# Solution key: ion capture in a hydrogen plasma

**Question.** In a hydrogen plasma at 300 K and 10 Pa, the ion $\mathrm{H_2^+}$ reacts by

$$\mathrm{H_2^+ + H_2 \to H_3^+ + H}.$$

(a) Derive the capture cross-section for relative kinetic energy $E$. (b) Derive the capture rate coefficient and evaluate it. (c) Extend the result to a polar partner whose dipole stays locked to the ion, and show in what sense this is an upper bound.

**Data and conventions.** SI units are used unless Gaussian units are named. Both partners are given the mass 2.016 amu, so the reduced mass $\mu$ is half of that. The molecule is modelled as a point with an isotropic polarisability volume $\alpha'$, assumed to be 0.8 Å³. The SI polarisability $\alpha$, with unit C m²/V, is defined by $p=\alpha F$, where $p$ is the induced dipole and $F$ the field. The two quantities are related by

$$\alpha = 4\pi\varepsilon_0\,\alpha'.$$

The motion is classical, the ion is a point charge $e$, and $b$ is the impact parameter. A pair that passes the centrifugal barrier counts as captured. The capture rate equals the rate of $\mathrm{H_3^+}$ formation if every captured pair reacts in this way.

## Incorrect attempt

**This attempt is wrong: its potential, rate coefficient and numerical answer must not be used.**

(W1) The field of the ion at distance $r$ is $F=e/(4\pi\varepsilon_0 r^2)$.

(W2) The energy of the induced dipole is

$$V=-\tfrac12\alpha' F^2=-\frac{\alpha' e^2}{32\pi^2\varepsilon_0^2 r^4}.$$

(W3) For a potential $-C/r^4$ the capture rate coefficient is $2\pi\sqrt{2C/\mu}$, so

$$K_{\text{wrong}}=\frac{e}{2\varepsilon_0}\sqrt{\frac{\alpha'}{\mu}}.$$

(W4) With $\alpha'$ entered as 8.00 × 10⁻³¹ and all other quantities in SI units, the wrong answer is $K_{\text{wrong}}=$ 1.98 × 10⁻¹⁰ m³/s.

## The symptom

**Units.** The product $\alpha'F^2$ has the unit m³ (V/m)² = V² m. An energy has the unit C V. The missing factor has the unit C/(V m), which is that of $\varepsilon_0$. The unit m³/s in W4 was therefore attached to a number that does not carry it.

**Capture radius.** At $E=$ 0.05 eV, the constant $C$ of the wrong attempt gives a largest capture impact parameter $(4C/E)^{1/4}$ of 143 nm. At the stated pressure and temperature, the ideal-gas law gives a mean number of 29.4 molecules in a sphere of this radius. This contradicts the premise that the ion meets one molecule at a time.

The energy dependence does not reveal the slip. The wrong potential still varies as $r^{-4}$, so its rate coefficient is still independent of speed.

## The faulty line

The fault is in **W2**. The formula $V=-\tfrac12\alpha F^2$ requires the SI polarisability, but the polarisability volume was put in its place. W1 is correct, and so is the general formula used in W3. The corrected line is

$$V=-\tfrac12(4\pi\varepsilon_0\alpha')F^2=-\frac{\alpha' e^2}{8\pi\varepsilon_0 r^4}.$$

The assumed $\alpha'$ corresponds to $\alpha=$ 8.90 × 10⁻⁴¹ C m²/V.

## Mended derivation

### (a) Cross-section

The radial force on the induced dipole is $\alpha F\,dF/dr$. Integrating it from $r$ to infinity gives $V(r)=-\tfrac12\alpha F^2$, hence

$$V(r)=-\frac{C}{r^4},\qquad C=\frac{\alpha' e^2}{8\pi\varepsilon_0}.$$

Conservation of angular momentum gives the effective potential

$$U(r)=\frac{Eb^2}{r^2}-\frac{C}{r^4}.$$

Setting $dU/dr=0$ locates its maximum at $r_m^2=2C/(Eb^2)$, where

$$U(r_m)=\frac{E^2b^4}{4C}.$$

The pair passes the barrier if $E>U(r_m)$, that is, if $b<b_c$ with $b_c^4=4C/E$. The Langevin cross-section is therefore

$$\sigma_L=\pi b_c^2=2\pi\sqrt{\frac{C}{E}}\propto E^{-1/2}.$$

At 0.05 eV the model gives $b_c=$ 0.463 nm and $\sigma_L=$ 0.674 nm². A sphere of radius $b_c$ now contains a mean number of 1.01 × 10⁻⁶ molecules, which is below one.

The effective potential $U(r)$ is plotted against distance for three impact parameters, with $E=$ 0.05 eV and $\alpha'=$ 0.8 Å³ held fixed. At $b=b_c$ the top of the barrier just touches the line $U=E$. For the smaller $b$ the barrier lies below this line and the pair is captured, whereas for the larger $b$ it rises above the line and the pair is turned back.

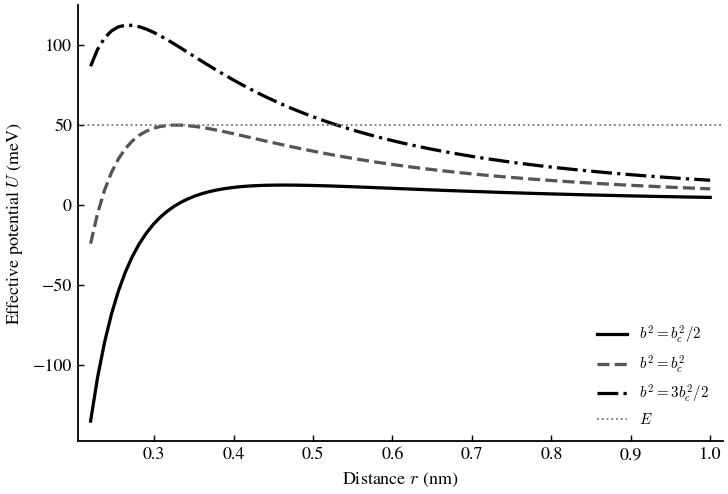

### (b) Rate coefficient

With relative speed $v$ and $E=\tfrac12\mu v^2$,

$$K_L=v\sigma_L=2\pi\sqrt{\frac{2C}{\mu}}=\sqrt{\frac{\pi\alpha' e^2}{\varepsilon_0\mu}}.$$

The speed has cancelled. Averaging over any normalised speed distribution leaves $K_L$ unchanged, so it is independent of temperature. For the model,

**$K_L=$ 2.09 × 10⁻¹⁵ m³/s = 2.09 × 10⁻⁹ cm³/s.**

### (c) Locked dipole

The homonuclear molecule $\mathrm{H_2}$ has no permanent dipole by symmetry, so its dipole contribution is zero. For a polar partner with dipole moment $\mu_D$ locked in the attractive direction, the potential is

$$V(r)=-\frac{D}{r^2}-\frac{C}{r^4},\qquad D=\frac{e\mu_D}{4\pi\varepsilon_0}.$$

The effective potential is that of part (a) with $Eb^2$ replaced by $Eb^2-D$. If $Eb^2\le D$ there is no barrier. Otherwise the limiting condition is $(Eb^2-D)^2=4CE$, which gives

$$\sigma=\pi\left(\frac{D}{E}+2\sqrt{\frac{C}{E}}\right).$$

For a Maxwell distribution of relative speeds at temperature $T$, $\langle 1/v\rangle=\sqrt{2\mu/(\pi k_BT)}$. Averaging $v\sigma$ yields

$$K=K_L+K_D,\qquad K_D=\frac{e\mu_D}{2\varepsilon_0}\sqrt{\frac{2}{\pi\mu k_BT}}.$$

In Gaussian units, $D=e\mu_D$ and the added term is $2\pi e\mu_D\sqrt{2/(\pi\mu k_BT)}$.

**Upper bound.** Suppose that the orientation is described by a mean cosine $c(r)\le1$, with orbital angular momentum conserved. The dipole term is then $-Dc(r)/r^2$, and the effective potential lies at or above the locked one at every $r$. Any impact parameter that leads to capture with $c(r)$ therefore also does so with the dipole locked. Within this class of models, $K_L+K_D$ is an upper bound.

As an example, take a model polar partner with the same $\mu$ and $\alpha'$ and an assumed dipole moment of 3 × 10⁻³⁰ C m. At 300 K, $K_D=$ 8.22 × 10⁻¹⁵ m³/s, and the bound is 1.03 × 10⁻¹⁴ m³/s.

## Size of the error

Dividing the wrong rate coefficient by the correct one cancels $\alpha'$, $e$ and $\mu$:

$$\frac{K_{\text{wrong}}}{K_L}=\frac{1}{\sqrt{\{4\pi\varepsilon_0\}}},$$

where the braces denote the numerical value in C/(V m). The wrong answer is too large by a factor of **9.48 × 10⁴**, whatever the value assumed for $\alpha'$.

For $\mathrm{H_2^+}$ in the stated gas of number density $n$, the mean time to capture is $1/(nK)$. The mended model gives 1.99 × 10⁻⁷ s, whereas the wrong attempt gives 2.09 × 10⁻¹² s.